\section*{Suppression of prereactions by an inert-gas curtain}

\subsection*{1. Premises and conventions}

Trimethylindium (TMIn, species $A$) and phosphine (PH$_3$, species $B$) leave a central injector as two horizontal layers. A layer of pure hydrogen, the curtain, separates them. The gas flows radially outward between two parallel plates. The height coordinate is $y$, and the radius is $r$.

\begin{itemize}
\item[(P1)] $A$ and $B$ are dilute in hydrogen. Temperature and pressure are uniform, so the diffusion coefficients $D_A$ and $D_B$ are constants.
\item[(P2)] The velocity is radial and independent of $y$. The volume flow $V$, taken at operating temperature and pressure, fills the height $H$. Radial diffusion is omitted.
\item[(P3)] $A$ and $B$ combine irreversibly, one to one, at the rate $kAB$ per volume. Hydrogen and the product take no part in further reactions of $A$ and $B$.
\item[(P4)] At the injector radius $r_0$, $A=A_0$ for $y<0$ and $B=B_0$ for $y>d$. Both vanish elsewhere. The layers are first treated as half-spaces; Section 7 restores the plates.
\end{itemize}

The unit normal density and its upper tail are
\begin{equation}
f(x)=\frac{e^{-x^2/2}}{\sqrt{2\pi}},\qquad Q(x)=\int_x^\infty f(v)\,dv .
\label{fq}
\end{equation}
They satisfy $f'(x)=-x f(x)$ and $Q'(x)=-f(x)$.

\subsection*{2. From radius to time}

Conservation of volume gives the velocity
\begin{equation}
u(r)=\frac{V}{2\pi r H}.
\end{equation}
Since $ru$ is constant, the radial convection term is
\begin{equation}
\frac1r\frac{\partial (r u A)}{\partial r}=u\frac{\partial A}{\partial r}.
\end{equation}
Define the travel time by $dt=dr/u$. Then
\begin{equation}
t=\int_{r_0}^{r}\frac{2\pi r' H}{V}\,dr'=\frac{\pi H(r^2-r_0^2)}{V},
\label{time}
\end{equation}
and the steady balances become
\begin{equation}
\frac{\partial A}{\partial t}=D_A\frac{\partial^2A}{\partial y^2}-kAB,\qquad
\frac{\partial B}{\partial t}=D_B\frac{\partial^2B}{\partial y^2}-kAB .
\label{balance}
\end{equation}

By \eqref{time}, $r^2$ grows at the same rate for every gas element. The horizontal area $r\,dr\,d\varphi$ of a moving vertical column is therefore conserved. Amounts per unit area of such a column can be added up along the flow without a geometric factor.

\subsection*{3. What weakly reacting means}

Let $A^{(0)}$ and $B^{(0)}$ solve \eqref{balance} with $k=0$ and the same inlet data. For bounded solutions the Feynman--Kac formula gives
\begin{equation}
A(y,t)=\mathrm E\!\left[A_{\rm in}(Y_t)\exp\!\left(-k\int_0^t B(Y_\tau,t-\tau)\,d\tau\right)\right],
\label{fk}
\end{equation}
where $A_{\rm in}$ is the inlet profile and $Y_\tau$ is a Brownian path that starts at $y$ and has variance $2D_A\tau$. The same formula holds for $B$ with the roles exchanged.

\begin{enumerate}
\item The inlet profiles are non-negative and the exponential is positive. Hence $A\ge0$ and $B\ge0$.
\item The exponent in \eqref{fk} is then at most zero. Hence $A\le A^{(0)}\le A_0$ and $B\le B^{(0)}\le B_0$.
\item With $B\le B_0$, the exponential is at least $e^{-kB_0t}$. Hence $A\ge A^{(0)}e^{-kB_0t}$, and likewise $B\ge B^{(0)}e^{-kA_0t}$.
\end{enumerate}

Multiplication of these bounds gives
\begin{equation}
e^{-\varepsilon}A^{(0)}B^{(0)}\le AB\le A^{(0)}B^{(0)},\qquad
\varepsilon=k(A_0+B_0)t .
\label{weak}
\end{equation}
Weak reaction means $\varepsilon\ll1$. The overlap of the unreacted profiles then gives the leading term of the reaction rate, and for any $\varepsilon$ it is an upper bound.

\subsection*{4. Unreacted profiles}

Write $\sigma_A^2=2D_At$ and $\sigma_B^2=2D_Bt$. The heat kernel of $A$ is a normal density of variance $\sigma_A^2$. Its convolution with the inlet step is
\begin{equation}
A^{(0)}(y,t)=A_0\int_{-\infty}^{0}\frac1{\sigma_A}
f\!\left(\frac{y-\eta}{\sigma_A}\right)d\eta
=A_0\,Q\!\left(\frac{y}{\sigma_A}\right),
\label{profa}
\end{equation}
by the substitution $v=(y-\eta)/\sigma_A$. For $B$, which starts above $d$, the substitution $v=(\eta-y)/\sigma_B$ gives
\begin{equation}
B^{(0)}(y,t)=B_0\int_d^{\infty}\frac1{\sigma_B}
f\!\left(\frac{y-\eta}{\sigma_B}\right)d\eta
=B_0\,Q\!\left(\frac{d-y}{\sigma_B}\right).
\label{profb}
\end{equation}

\subsection*{5. The overlap integral}

Define the overlap length $L$ by
\begin{equation}
\int_{-\infty}^{\infty}A^{(0)}B^{(0)}\,dy=A_0B_0\,L(d,t).
\label{ldef}
\end{equation}

\textbf{Step 1: integrate over height.} Let $g_A$ and $g_B$ be the normal densities of mean zero and variances $\sigma_A^2$ and $\sigma_B^2$. Then
\begin{equation}
Q\!\left(\frac y{\sigma_A}\right)=\int_y^\infty g_A(x)\,dx,\qquad
Q\!\left(\frac{d-y}{\sigma_B}\right)=\int_{d-y}^\infty g_B(x')\,dx'.
\end{equation}
All integrands are non-negative, so Tonelli's theorem permits the $y$ integral to be done first. For fixed $x$ and $x'$ the conditions $y<x$ and $y>d-x'$ leave an interval of length $x+x'-d$ if this is positive, and no interval otherwise. With $(q)_+=\max(q,0)$,
\begin{equation}
L=\int_{-\infty}^{\infty}\!\int_{-\infty}^{\infty}g_A(x)\,g_B(x')\,(x+x'-d)_+\,dx\,dx' .
\label{double}
\end{equation}

\textbf{Step 2: combine the two spreads.} The integrand beyond the densities depends on $z=x+x'$ alone. Put $s^2=\sigma_A^2+\sigma_B^2$ and complete the square:
\begin{equation}
\frac{x^2}{\sigma_A^2}+\frac{(z-x)^2}{\sigma_B^2}
=\frac{z^2}{s^2}+\frac{s^2}{\sigma_A^2\sigma_B^2}
\left(x-\frac{\sigma_A^2}{s^2}z\right)^2 .
\label{square}
\end{equation}
The Gaussian integral over $x$ contributes $\sqrt{2\pi}\,\sigma_A\sigma_B/s$. Multiplied by the prefactor $1/(2\pi\sigma_A\sigma_B)$, it leaves the density of $z$,
\begin{equation}
\int_{-\infty}^{\infty}g_A(x)g_B(z-x)\,dx=\frac1s f\!\left(\frac zs\right),
\qquad s^2=2(D_A+D_B)t .
\label{sdef}
\end{equation}

\textbf{Step 3: integrate over the sum.} With $v=z/s$,
\begin{equation}
L=\int_d^\infty (z-d)\frac1s f\!\left(\frac zs\right)dz
=s\int_{d/s}^\infty v f(v)\,dv-d\int_{d/s}^\infty f(v)\,dv .
\end{equation}
Since $vf(v)=-f'(v)$, the first integral is $f(d/s)$. The result is
\begin{equation}
\boxed{\;\int_{-\infty}^{\infty}A^{(0)}B^{(0)}\,dy
=A_0B_0\left[s\,f\!\left(\frac ds\right)-d\,Q\!\left(\frac ds\right)\right],
\quad s^2=2(D_A+D_B)t\;}
\label{main}
\end{equation}

The two diffusion coefficients enter through their sum. Exchanging them moves the zone of overlap but leaves its integral unchanged.

\subsection*{6. Suppression at one radius and along the path}

Let $a=d/s$ and define the moments
\begin{equation}
M_n(a)=\int_a^\infty (v-a)^n f(v)\,dv .
\end{equation}
Thus $M_0=Q$, $M_1=f-aQ$ and $L=sM_1(a)$. Differentiation under the integral gives $M_n'=-nM_{n-1}$ for $n\ge1$. For $n\ge2$, integration by parts with $vf=-f'$ gives
\begin{equation}
M_n+aM_{n-1}=\int_a^\infty (v-a)^{n-1}v f(v)\,dv=(n-1)M_{n-2}.
\label{rec}
\end{equation}
Two applications yield
\begin{equation}
M_2=(1+a^2)Q-af,\qquad M_3=(a^2+2)f-(a^3+3a)Q .
\label{m3}
\end{equation}

\textbf{Local suppression.} Compare the curtain with $d=0$ at equal $t$, $D_A$, $D_B$, $A_0$ and $B_0$. Since $M_1(0)=1/\sqrt{2\pi}$, the ratio of the leading reaction rates is
\begin{equation}
S_1(a)=\frac{L(d,t)}{L(0,t)}=\sqrt{2\pi}\,[f(a)-aQ(a)] .
\label{s1}
\end{equation}
Because $M_1'=-Q<0$, $S_1$ falls as the curtain widens and rises as the gas travels.

\textbf{Accumulated product.} The amount formed per column area is governed by $G(d,t)=\int_0^tL(d,t')\,dt'$. With $D=D_A+D_B$, the closed form is
\begin{equation}
G(d,t)=\frac{s^3}{6D}\,M_3\!\left(\frac ds\right).
\label{g}
\end{equation}
To prove it, differentiate with respect to $s$ and use \eqref{rec} for $n=3$:
\begin{equation}
\frac{d}{ds}\left[s^3M_3\!\left(\frac ds\right)\right]
=3s^2(M_3+aM_2)=6s^2M_1 .
\end{equation}
Here the derivative symbol acts at fixed gap. From $s^2=2Dt$ one has $ds/dt=D/s$, so the time derivative of \eqref{g} is $sM_1=L$. Its value tends to zero as $t\to0$, because $M_3(a)\le M_3(0)$. This proves \eqref{g}.

Since $M_3(0)=2/\sqrt{2\pi}$, the accumulated suppression is
\begin{equation}
S_3(a)=\frac{G(d,t)}{G(0,t)}=\sqrt{\frac{\pi}{2}}\,
\left[(a^2+2)f(a)-(a^3+3a)Q(a)\right].
\label{s3}
\end{equation}
For $d>0$, $S_3(a)<S_1(a)$: the accumulated ratio is a weighted mean of local ratios at earlier times, and these are smaller than the final one.

\textbf{Wide curtain.} Substitute $v=a+w$. Then $f(a+w)=f(a)e^{-aw-w^2/2}\le f(a)e^{-aw}$ for $w\ge0$, so $M_n\le n!\,f(a)/a^{n+1}$ for $a>0$. Therefore
\begin{equation}
S_1(a)\le\frac{e^{-a^2/2}}{a^2},\qquad
S_3(a)\le\frac{3e^{-a^2/2}}{a^4}.
\label{bounds}
\end{equation}

\textbf{Loss of TMIn.} A layer of thickness $h_A$ carries $A_0h_A$ per column area. By \eqref{weak}, with the exponential taken at the final time, the fraction $\phi$ consumed before radius $r$ obeys
\begin{equation}
e^{-\varepsilon}\phi_0\le\phi\le\phi_0,\qquad
\phi_0=\frac{kB_0\,G(d,t)}{h_A},
\label{loss}
\end{equation}
as long as the half-space overlap represents that of the finite layers.

\textbf{Pressure.} Keep temperature, molar flow, inlet mole fractions and geometry fixed. For an ideal dilute gas with $D_A,D_B\propto1/p$, one has $V\propto1/p$ and $t\propto p$. Then $s$ and both suppression factors do not depend on pressure. If $k$ is also independent of pressure, $G\propto p$ and $B_0\propto p$ give $\phi_0\propto p^2$.

\subsection*{7. Plates at finite distance}

Let the TMIn layer have thickness $h_A$ and the phosphine layer $h_B$, with $H=h_A+d+h_B$. The plates are impermeable and do not react. Put $\zeta=y+h_A$, $\alpha=h_A/H$ and $\beta=(h_A+d)/H$. The cosine expansions that satisfy the zero-flux conditions are
\begin{align}
\frac{A^{(0)}}{A_0}&=\alpha+\sum_{n=1}^\infty\frac{2\sin n\pi\alpha}{n\pi}
\cos\frac{n\pi\zeta}{H}\,e^{-D_An^2\pi^2t/H^2},\\
\frac{B^{(0)}}{B_0}&=1-\beta-\sum_{n=1}^\infty\frac{2\sin n\pi\beta}{n\pi}
\cos\frac{n\pi\zeta}{H}\,e^{-D_Bn^2\pi^2t/H^2}.
\end{align}
The coefficients follow from integrating the cosines over $0<\zeta<h_A$ and $h_A+d<\zeta<H$. Different cosines are orthogonal, and each has squared norm $H/2$. With $\theta=Dt/H^2$ the overlap length in the channel is
\begin{equation}
L_H=H\left[\alpha(1-\beta)-\frac2{\pi^2}\sum_{n=1}^\infty
\frac{\sin n\pi\alpha\,\sin n\pi\beta}{n^2}e^{-n^2\pi^2\theta}\right].
\label{lh}
\end{equation}
Integration over time gives
\begin{equation}
G_H=\frac{H^3}{D}\left[\alpha(1-\beta)\theta-\frac2{\pi^4}\sum_{n=1}^\infty
\frac{\sin n\pi\alpha\,\sin n\pi\beta}{n^4}
\left(1-e^{-n^2\pi^2\theta}\right)\right].
\label{gh}
\end{equation}
The bounds \eqref{weak} remain valid when the Brownian paths in \eqref{fk} are reflected at the plates. In the channel, $G_H$ replaces $G$ in \eqref{loss}.

\subsection*{8. Illustration: hydrogen curtain in a planetary reactor}

\textbf{Conditions.} A model inlet zone extends from $r_0=$ 20 mm to $r=$ 30 mm. The TMIn layer, the hydrogen curtain and the phosphine layer are 7.5 mm, 5 mm and 7.5 mm thick. The gas is at 400 K and 10 kPa, and its volume flow at these conditions is 5000 cm$^3$/s. The partial pressures in the respective inlet layers are 2 Pa of TMIn and 200 Pa of phosphine. Phosphine thus makes up 2.0 percent of its layer.

\textbf{Model parameters.} The assumed diffusion coefficients are $D_A=$ 3 cm$^2$/s and $D_B=$ 8 cm$^2$/s. The assumed rate constant is $k=$ 60 m$^3$/(mol s). The results below belong to this model.

\textbf{Spread.} Equation \eqref{time} gives a travel time of 6.28 ms, and \eqref{sdef} gives $s=$ 3.72 mm. The reduced gap is $a=$ 1.34.

\textbf{Suppression.} At the outer edge of the zone, \eqref{s1} gives $S_1=$ 0.104. Accumulated over the zone, \eqref{s3} gives $S_3=$ 0.0468. The curtain therefore lowers the leading-order amount of product to 4.68 percent of its value at zero gap in the half-space model.

Both suppression factors fall ever more steeply on the logarithmic scale as the reduced gap widens, and the accumulated factor drops further and further below the local one. The curves are $S_1$ from \eqref{s1} and $S_3$ from \eqref{s3}, which depend on $a=d/s$ alone; the vertical line marks the present curtain at $a=$ 1.34.

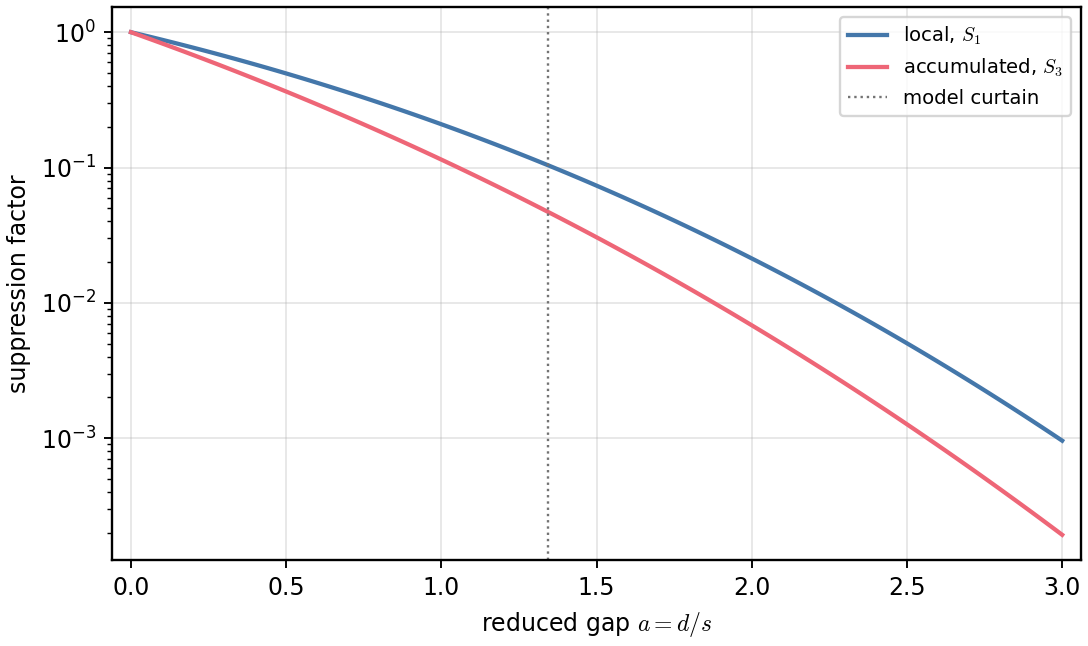

\textbf{Plates.} Evaluation of \eqref{lh} and \eqref{gh} with 200 terms, with bounds on the omitted terms included, changes neither $L$ nor $G$ by more than 0.01 percent. The half-space formulas can therefore be used for this curtain at that tolerance.

\textbf{Loss.} The ideal-gas law gives $B_0=$ 0.0601 mol/m$^3$, and \eqref{weak} gives $\varepsilon=$ 0.0229. The leading-order loss is $\phi_0=$ 140 parts per million of the TMIn. The lower bound $e^{-\varepsilon}\phi_0$ is 137 parts per million, so depletion by the reaction lowers the leading-order loss by at most 2.26 percent.